## When is the circular photogalvanic trace quantised, and how does it leave the plateau?

**Question.** In a chiral semimetal, circularly polarised light injects a current whose tensor trace is said to depend on $e$, $h$ and an integer. Why do the node velocities drop out? What happens at small and large photon energy, temperature and illumination time? I care about photons of 0.4 eV at 300 K.

---

**Answer.** The trace is quantised when the light excites one node and Pauli blocking silences its partner of opposite charge.

### Conventions and model

Take $e>0$, electron charge $-e$, field $\mathbf E(t)=\mathbf E e^{-i\omega t}+\text{c.c.}$, and $dj_i/dt=\beta_{ij}(\mathbf E\times\mathbf E^*)_j$ before relaxation. The model has two Weyl nodes, $a=L,R$:

$$H_a=E_a+\chi_a\hbar v_a\,\boldsymbol\sigma\cdot\mathbf k,\qquad \chi_R=-\chi_L=1 .$$

Let $\delta_a=\mu-E_a$, held fixed as $T$ varies, with $|\delta_L|<|\delta_R|$. The field is weak, populations stay thermal, and $\omega t,\omega\tau\gg1$, where $\tau$ is the current relaxation time.

### Dimensional analysis

Use charge, energy, time and length as base dimensions. Then $\beta$ has dimension charge³/(energy² time²). Among $e,h,v_a,\hbar\omega,\delta_a,k_BT$, only the velocities contain length, so they can enter only as $v_L/v_R$. The prefactor is $e^3/h^2$, multiplying a function of dimensionless ratios.

### The quantum

The golden rule contains $|\mathbf E\cdot\mathbf r_{cv}|^2$, whose helicity-odd part is $\tfrac12(\mathbf E\times\mathbf E^*)\cdot(\mathbf r_{cv}\times\mathbf r_{vc})$. For two bands, $\mathbf r_{cv}\times\mathbf r_{vc}=-i\boldsymbol\Omega_c$, with $\boldsymbol\Omega_c=\nabla\times i\langle u_c|\nabla u_c\rangle$. Multiplying the rate by $-e$ and the velocity change $\nabla E_{cv}/\hbar$ gives

$$\beta_{ij}=\frac{i\pi e^3}{\hbar^2}\int\!\frac{d^3k}{(2\pi)^3}\,(f_v-f_c)\,\partial_iE_{cv}\,\Omega_{c,j}\,\delta(E_{cv}-\hbar\omega).$$

In the trace, the delta function turns the integral into the flux $2\pi C_a$ through the resonant sphere. Here $C_a=-\chi_a$. The occupation difference $F_a$ is constant on that sphere, so

$$\operatorname{Tr}\beta=\frac{i\pi e^3}{h^2}C_L Q,\qquad Q=F_L-F_R .$$

The velocity ratio has dropped out too. With $x=\hbar\omega/2k_BT$ and $y_a=\delta_a/k_BT$,

$$F_a=\frac{\sinh x}{\cosh x+\cosh y_a}=\tfrac12\left[\tanh\tfrac{x+y_a}{2}+\tanh\tfrac{x-y_a}{2}\right].$$

As $T\to0$, $Q=1$ for $2|\delta_L|<\hbar\omega<2|\delta_R|$, and $Q=0$ outside that window.

An improper operation (inversion, mirror or rotoinversion) reverses the sign of $\operatorname{Tr}\beta$. A crystal with such a symmetry therefore has zero trace; in the model, it makes $E_L=E_R$ and $Q=0$.

### Photon energy at fixed temperature

- **Small, $x\ll1$:** with $c_a=\cosh y_a$,
$$F_a=\frac{x}{1+c_a}\left[1+\frac{c_a-2}{6(1+c_a)}x^2+\dots\right].$$
- **Large, $x\gg1+|y_a|$:** $F_a=1-2e^{-x}\cosh y_a+\dots$, so the nodes cancel and
$$Q\simeq2e^{-x}(\cosh y_R-\cosh y_L).$$
- **Crossovers:** for $x\gg1$, $F_a\simeq1/(1+e^{|y_a|-x})$. The steps lie at $\hbar\omega=2|\delta_a|$. For $|\delta_a|\gg k_BT$, each rises from 1/10 to 9/10 over $4\ln9\,k_BT$.

### Temperature at fixed photon energy

**Cold.** At the window's midpoint, $\hbar\omega=|\delta_L|+|\delta_R|$, the two step forms give, with $\Delta=|\delta_R|-|\delta_L|$,

$$Q\simeq\tanh\frac{\Delta}{4k_BT}=1-2e^{-\Delta/2k_BT}+\dots$$

**Hot.** Expanding for $x,|y_a|\ll1$,

$$F_a=\frac x2\left(1-\frac{x^2}{12}-\frac{y_a^2}{4}+\dots\right),\qquad Q\simeq\frac{\hbar\omega(\delta_R^2-\delta_L^2)}{16(k_BT)^3}.$$

At fixed $\delta_a$, the linear terms cancel between nodes, leaving $T^{-3}$. This asymptote meets $Q=1$ at $k_BT_h=[\hbar\omega(\delta_R^2-\delta_L^2)/16]^{1/3}$.

### Illumination time

With a single relaxation time, $dj/dt=s-j/\tau$, where $s$ is the injection rate. For light switched on at $t=0$,

$$j=s\tau(1-e^{-t/\tau})\simeq\begin{cases}st(1-t/2\tau),&t\ll\tau\\ s\tau(1-e^{-t/\tau}),&t\gg\tau.\end{cases}$$

The asymptotes $st$ and $s\tau$ meet at $t=\tau$. The quantised quantity is the trace of the tensor $\beta$ that sets the initial slope $s$; the steady current contains $\tau$.

### Numbers for the model

Assume $|\delta_L|=$ 0.1 eV, $|\delta_R|=$ 0.3 eV and $\tau=$ 100 fs. The window runs from 0.200 to 0.600 eV. At 300 K:

| Photon energy (eV) | $Q$ |
|---|---|
| 0.1 | 0.123 |
| 0.200 | 0.499 |
| 0.4 | 0.959 |
| 0.600 | 0.500 |
| 1.0 | 4.36 × 10⁻⁴ |

The large-$|\delta_a|$ step width is 0.227 eV. At the midpoint, the deficit $1-Q$ reaches 5% at 317 K, while $T_h=$ 1460 K.

The plot below shows $Q$ against photon energy at 100 K, 300 K and 1200 K, with $|\delta_L|=$ 0.1 eV and $|\delta_R|=$ 0.3 eV held fixed. At the lowest temperature there is a flat plateau at $Q\simeq1$ between steps at the two marked window edges. Heating rounds the steps until they merge, and at the highest temperature only a broad hump below 1/2 remains.

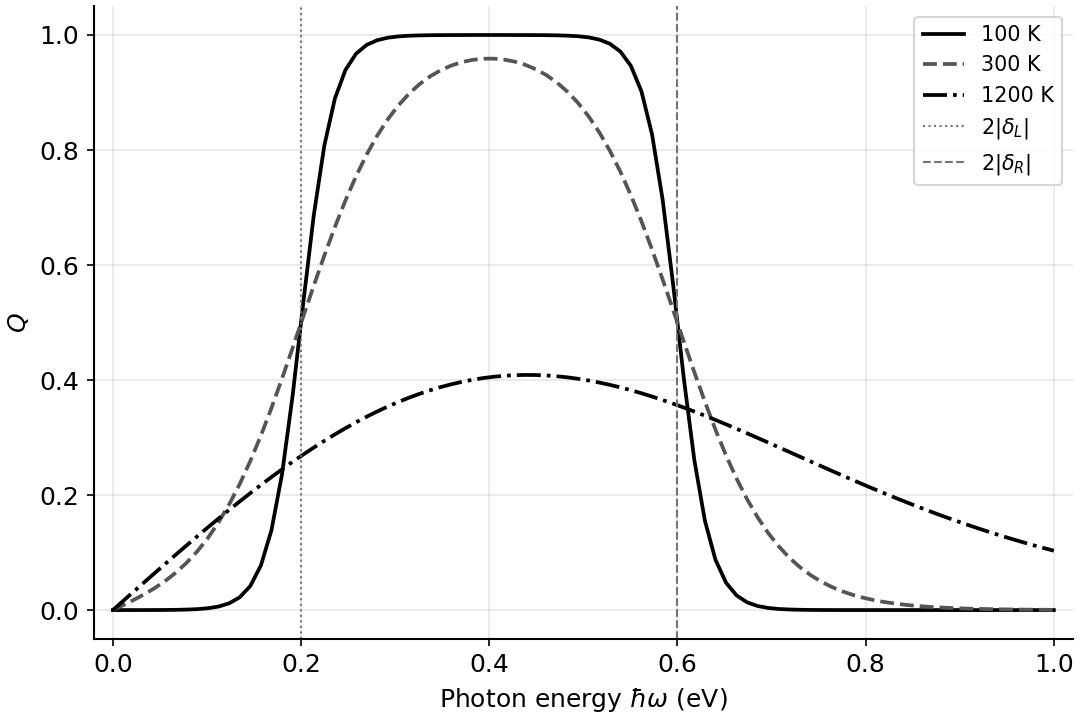

The quantum is $\pi e^3/h^2=$ 2.94 × 10¹⁰ A V⁻² s⁻¹. For isotropic nodes, $\beta_{ij}=\delta_{ij}\operatorname{Tr}\beta/3$. Light with $\mathbf E=A(\hat x+i\hat y)/\sqrt2$ has $\mathbf E\times\mathbf E^*=-iA^2\hat z$, hence

$$\frac{dj_z}{dt}=\frac{\pi e^3}{3h^2}C_LQA^2 .$$

For an internal amplitude $A=$ 10⁵ V/m and $C_L=1$, the steady current density at 0.4 eV is 941 A/cm².